**The annotated lines.** A time-independent operator $V$ is added to $H_0$ at $t=0$. With $H_0|n\rangle=E_n|n\rangle$, $V_{fn}=\langle f|V|n\rangle$, $\omega_{fn}=(E_f-E_n)/\hbar$ and $|\psi(t)\rangle=\sum_n c_n(t)e^{-iE_nt/\hbar}|n\rangle$,

$$i\hbar\,\dot c_f=\sum_n V_{fn}e^{i\omega_{fn}t}c_n,\qquad c_n(0)=\delta_{ni}, \tag{1}$$

$$c_f^{(1)}(t)=-\frac{2iV_{fi}}{\hbar\omega_{fi}}\,e^{i\omega_{fi}t/2}\sin\frac{\omega_{fi}t}{2}\qquad(f\neq i), \tag{2}$$

$$P_{fi}(t)=\frac{4|V_{fi}|^2}{(\hbar\omega_{fi})^2}\sin^2\frac{\omega_{fi}t}{2}\;\xrightarrow{\;\omega_{fi}\to0\;}\;\frac{|V_{fi}|^2t^2}{\hbar^2}. \tag{3}$$

**The question.** A polar rigid rotor in $J=0$ meets a static field that is switched on suddenly and switched off suddenly after a hold time. If one condition is changed, which way does the population of $J=1$ move, and by what factor?

## Comments on the derivation

**Beside (1): "$c_n(0)=\delta_{ni}$".** The initial condition fixes the amplitudes at one instant, whereas the right-hand side of (1) needs them at all later times. First order means that $\delta_{ni}$ is inserted there for all times up to $t$. The sum then collapses to one term, and

$$c_f^{(1)}=-\frac{i}{\hbar}V_{fi}\int_0^t e^{i\omega_{fi}t'}dt'=-\frac{V_{fi}}{\hbar\omega_{fi}}\left(e^{i\omega_{fi}t}-1\right).$$

Taking out the factor $e^{i\omega_{fi}t/2}$ gives (2).

**Beside (2): where is the loss from the initial state?** To first order $c_i=1-iV_{ii}t/\hbar$, and the added term is imaginary. The loss is of second order in $V$, so it also involves the second-order part of $c_i$. Conservation of the norm supplies it without another integral: through second order, $|c_i|^2=1-\sum_{f\neq i}P_{fi}$.

**Beside (3): which states are counted?** $P_{fi}$ is the population of an eigenstate of $H_0$, while $H_0+V$ governs the motion. If $V$ is removed suddenly at time $t$, the state has no time to change, and from then on $H_0$ keeps the populations fixed. The formula therefore gives the population left behind by a rectangular pulse of length $t$.

**Beside (3): who pays for the energy?** Let $V_{ii}=0$. While $V$ is on, $\langle H_0+V\rangle$ is constant and equal to $E_i$. Through second order, each final level contributes to $\langle V\rangle$ the amount

$$2\,\mathrm{Re}\left[V_{if}e^{-i\omega_{fi}t}c_f^{(1)}\right]=-\frac{2|V_{fi}|^2}{\hbar\omega_{fi}}(1-\cos\omega_{fi}t)=-\hbar\omega_{fi}P_{fi}.$$

The gain in $\langle H_0\rangle$ is balanced by negative interaction energy. Switching off removes $\langle V\rangle$, so the source of the field does the work $\sum_f\hbar\omega_{fi}P_{fi}$ at that moment.

**Beside (3): when may it be used?** For two levels with $V_{ii}=V_{ff}=0$, equation (1) can be solved without truncation:

$$P=\frac{4|V_{fi}|^2}{\hbar^2\Omega^2}\sin^2\frac{\Omega t}{2},\qquad \Omega=\sqrt{\omega_{fi}^2+\frac{4|V_{fi}|^2}{\hbar^2}}. \tag{4}$$

Comparison with (3) yields separate conditions.

- Away from degeneracy, $2|V_{fi}|\ll\hbar|\omega_{fi}|$ secures the height of the oscillation. The argument of the sine still drifts by $(\Omega-|\omega_{fi}|)t/2\le|V_{fi}|^2t/(\hbar^2|\omega_{fi}|)$. To follow the oscillation in time, this bound must be small too.
- At degeneracy (4) becomes $\sin^2(|V_{fi}|t/\hbar)$, and its expansion gives the quadratic law for $t\ll\hbar/|V_{fi}|$.
- If diagonal elements are present, $\omega_{fi}$ in (4) is replaced by $\omega_{fi}+(V_{ff}-V_{ii})/\hbar$. Dropping this shift from the phase requires $|V_{ff}-V_{ii}|t\ll\hbar$.

## Comments on the rotor

**The model.** The rotor carries the masses of hydrogen chloride, a process gas: 1.008 amu for hydrogen and 34.97 amu for chlorine. Its bond length $r$ is assumed to be 1.3 Å, and its dipole moment $d$ is assumed to be the elementary charge times 0.2 Å. Vibration, electronic excitation and nuclear spin are left out. With reduced mass $m$,

$$H_0=B\,\hat{\mathbf J}^2/\hbar^2,\qquad B=\frac{\hbar^2}{2mr^2},\qquad E_J=BJ(J+1),\qquad V=-dF\cos\theta .$$

Here $B$ is an energy, and $\theta$ is the angle between the dipole and the field $F$. The reference pulse has $F=$ 0.005 V/nm and a hold time $t=$ 0.4 ps. The model gives $B=$ 1.26 meV.

**The matrix element.** With $Y_{00}=1/\sqrt{4\pi}$ and $Y_{10}=\sqrt{3/4\pi}\cos\theta$,

$$\langle1,0|\cos\theta|0,0\rangle=\frac{\sqrt3}{2}\int_0^\pi\cos^2\theta\,\sin\theta\,d\theta=\frac1{\sqrt3}.$$

A field along the quantisation axis preserves $M$, so $J=1$, $M=0$ is the single final state that $V$ reaches directly. The spacing is $\hbar\omega_{10}=2B$. Define $x=dF/B$ and $\varphi=Bt/\hbar$. Then (3) becomes

$$P=\frac{x^2}{3}\sin^2\varphi=\frac13\left(\frac{dFt}{\hbar}\right)^2\left(\frac{\sin\varphi}{\varphi}\right)^2. \tag{5}$$

The two forms answer different questions. The first shows the height and the phase of the oscillation. The second separates the impulse $dFt$, which does not contain $B$, from the dephasing factor $\sin\varphi/\varphi$, which does.

For the reference pulse $x=$ 0.0792, $\varphi=$ 0.767 rad and $P=$ 0.00101. The first return to zero would come at $t=\pi\hbar/B=$ 1.64 ps.

**A bound on what was dropped.** Equation (1) can be iterated repeatedly. Each iteration adds a factor $V$ and a time-ordered integral. Since $|dF\cos\theta|\le dF$, the remainder after the second-order term has a norm of at most $(dFt/\hbar)^3/6$. The second-order term itself is absent from $J=1$: two factors of $\cos\theta$ preserve parity, and $J=0$ and $J=1$ have opposite parity. Hence

$$|c_1-c_1^{(1)}|\le\frac{1}{6}\left(\frac{dFt}{\hbar}\right)^3 .$$

For the reference pulse this bound is 0.12 % of the first-order amplitude.

## Comments on the response

Each change below starts from the reference pulse and leaves the other conditions as they were.

**Change 1: the field is doubled.**

*Reasoning.* The amplitude is linear in $V$, and the level spacing belongs to $H_0$. The amplitude doubles, the population quadruples, and the times of maxima and zeros in (3) stay put. Reversing the field changes the sign of the amplitude and leaves the population alone.

*Calculation.* $(2x)^2/x^2=4$, so $P$ rises from 0.00101 to 0.00403.

**Change 2: deuterium replaces hydrogen.** The deuterium mass is 2.014 amu, while the bond length and the dipole moment are held fixed in the model.

*Reasoning.* A heavier rotor has a smaller $B$. It is tempting to scale $P$ with the height $x^2/3\propto1/B^2$, but the hold time is fixed and the slower rotor is caught earlier in its cycle. The second form of (5) settles the matter. The impulse factor is unchanged. The function $\sin\varphi/\varphi$ falls between $0$ and $\pi$, because the numerator of its derivative, $\varphi\cos\varphi-\sin\varphi$, starts at zero and has the negative slope $-\varphi\sin\varphi$. A smaller $\varphi$ therefore raises $P$. The rise cannot pass the value reached when dephasing is absent altogether, which is the factor $(\varphi/\sin\varphi)^2=$ 1.22.

*Calculation.* Let $\rho$ be the ratio of the new reduced mass to the old one, here 1.94. Then $x\to\rho x$, $\varphi\to\varphi/\rho$, and

$$\frac{P'}{P}=\rho^2\,\frac{\sin^2(\varphi/\rho)}{\sin^2\varphi}.$$

The factor is 1.16, whereas the height of the oscillation grows by $\rho^2=$ 3.78. The gap between these two numbers is the effect of the fixed hold time.

The hydrogen and deuterium rotors are compared in the plot by their first-order population of $J=1$ against the hold time, with the field fixed at 0.005 V/nm and the same bond length and dipole moment. At the reference hold time of 0.4 ps the two curves are still close together. The deuterium curve reaches its much higher maximum only later, when the hydrogen curve has nearly returned to zero.

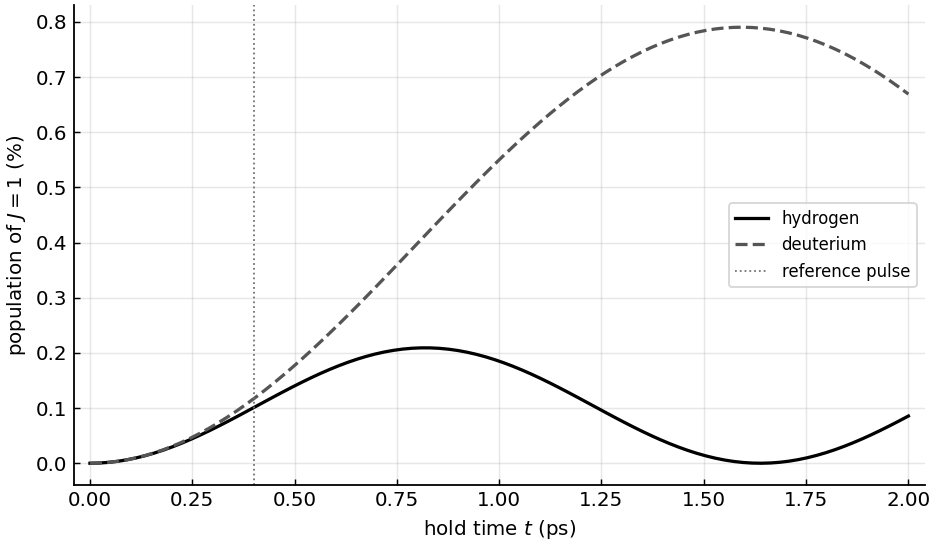

**Change 3: the hold time is doubled.**

*Reasoning.* The second half of the pulse contributes an amplitude of the same size as the first half, turned in the complex plane by $\omega_{10}t=2\varphi$. Two aligned contributions would give a factor of 4; two opposite ones would give zero. The sum of two unit arrows at the angle $2\varphi$ has length $2|\cos\varphi|$. The population thus gains if $|\cos\varphi|>1/2$, which for $\varphi<\pi/2$ means $\varphi<\pi/3$. The reference pulse satisfies this condition, so the sign is positive.

*Calculation.*

$$\frac{P'}{P}=\frac{\sin^22\varphi}{\sin^2\varphi}=4\cos^2\varphi .$$

The factor is 2.07, below the 4 of the degenerate law.

**Change 4: the field is tilted.** The axis that defines $M$ stays fixed, and the field makes an angle $\beta=$ 60° with it.

*Reasoning.* The initial state $J=0$ is isotropic, so it cannot tell one field direction from another. The total population of $J=1$ is unchanged. What changes is its division among the values of $M$: the component of the field along the axis feeds $M=0$, and the perpendicular component feeds $M=\pm1$ equally.

*Calculation.* With azimuth $\phi$ and the field in the $xz$ plane, $\cos\theta$ in $V$ is replaced by $\cos\beta\cos\theta+\sin\beta\sin\theta\cos\phi$, where $\theta$ is now measured from the fixed axis. In the phase convention $Y_{11}=-\sqrt{3/8\pi}\,\sin\theta\,e^{i\phi}$,

$$\langle1,\pm1|\sin\theta\cos\phi|0,0\rangle=\mp\frac1{\sqrt6}.$$

The squared elements are $\cos^2\beta/3$ for $M=0$ and $\sin^2\beta/6$ for each of $M=\pm1$. Their sum is $1/3$ for every $\beta$. The fractions of the $J=1$ population are 0.250 in $M=0$ and 0.375 in each of $M=\pm1$. Since the three final states are orthogonal, their probabilities are added, not their amplitudes.

**Change 5: the rotor starts in $J=1$, $M=0$.** The field is again along the axis, and the quantity compared is the population that leaves the initial state.

*Reasoning.* Formula (3) is even in $\omega_{fi}$, and $|V_{if}|=|V_{fi}|$. The path down to $J=0$ therefore carries the same probability as the path up did in the reference case. A new path to $J=2$ opens, so the loss rises. This path has twice the level spacing, which dephases it sooner.

*Calculation.* The new element is $\langle2,0|\cos\theta|1,0\rangle=2/\sqrt{15}$, and the spacing is $6B-2B=4B$. Thus

$$P_{2\leftarrow1}=\frac{x^2}{15}\sin^22\varphi,\qquad \frac{P_{0\leftarrow1}+P_{2\leftarrow1}}{P}=1+\frac45\cos^2\varphi .$$

The factor is 1.41.

**Change 6: the field rises linearly.** It grows from zero to its full value during $\tau=$ 0.2 ps and then stays constant until the same switch-off time $t$.

*Reasoning.* The ramp has the same area as a sudden step delayed to its midpoint, $\tau/2$. The reference pulse ends before its first maximum, since $\varphi<\pi/2$. A later effective start then means a smaller population. The delayed step predicts the factor 0.615.

*Calculation.* With $V(t')$ as the time-dependent perturbation, integration by parts separates the present value of the field from its history:

$$c_f^{(1)}=-\frac{V_{fi}(t)}{\hbar\omega_{fi}}e^{i\omega_{fi}t}+\frac1{\hbar\omega_{fi}}\int_0^t\dot V_{fi}(t')e^{i\omega_{fi}t'}dt'.$$

For the linear ramp and $t\ge\tau$, with $V_{fi}$ now the final value and $s=\sin(\omega_{fi}\tau/2)/(\omega_{fi}\tau/2)$,

$$P=\frac{|V_{fi}|^2}{(\hbar\omega_{fi})^2}\left[(1-s)^2+4s\sin^2\frac{\omega_{fi}(t-\tau/2)}2\right]. \tag{6}$$

The factor relative to the sudden pulse is 0.600. Because $s=1-(\omega_{fi}\tau)^2/24+\dots$, the midpoint rule is recovered for a short ramp. For $\tau\to\infty$ with $t\ge\tau$, $s\to0$ and $P\to|V_{fi}|^2/(\hbar\omega_{fi})^2$. This is a quarter of the maximum in (3), and it equals the weight of $|f\rangle$ in the perturbed initial state to second order in $V$.

## The factors side by side

Four of the changes can be checked without first-order theory. The Hamiltonian is restricted to $J=0,1,2,3$ with $M=0$, and the state is propagated with the matrix exponential $e^{-iHt/\hbar}$. Each factor compares the changed pulse with the reference pulse treated in the same way.

| Change | First-order factor | Propagated factor |
|---|---:|---:|
| field doubled | 4 | 3.99 |
| deuterium for hydrogen | 1.16 | 1.16 |
| hold time doubled | 2.07 | 2.07 |
| start in $J=1$, total loss | 1.41 | 1.41 |

For these four changes the first-order and propagated factors agree within 2 %. All the numbers belong to the model with its assumed bond length and dipole moment.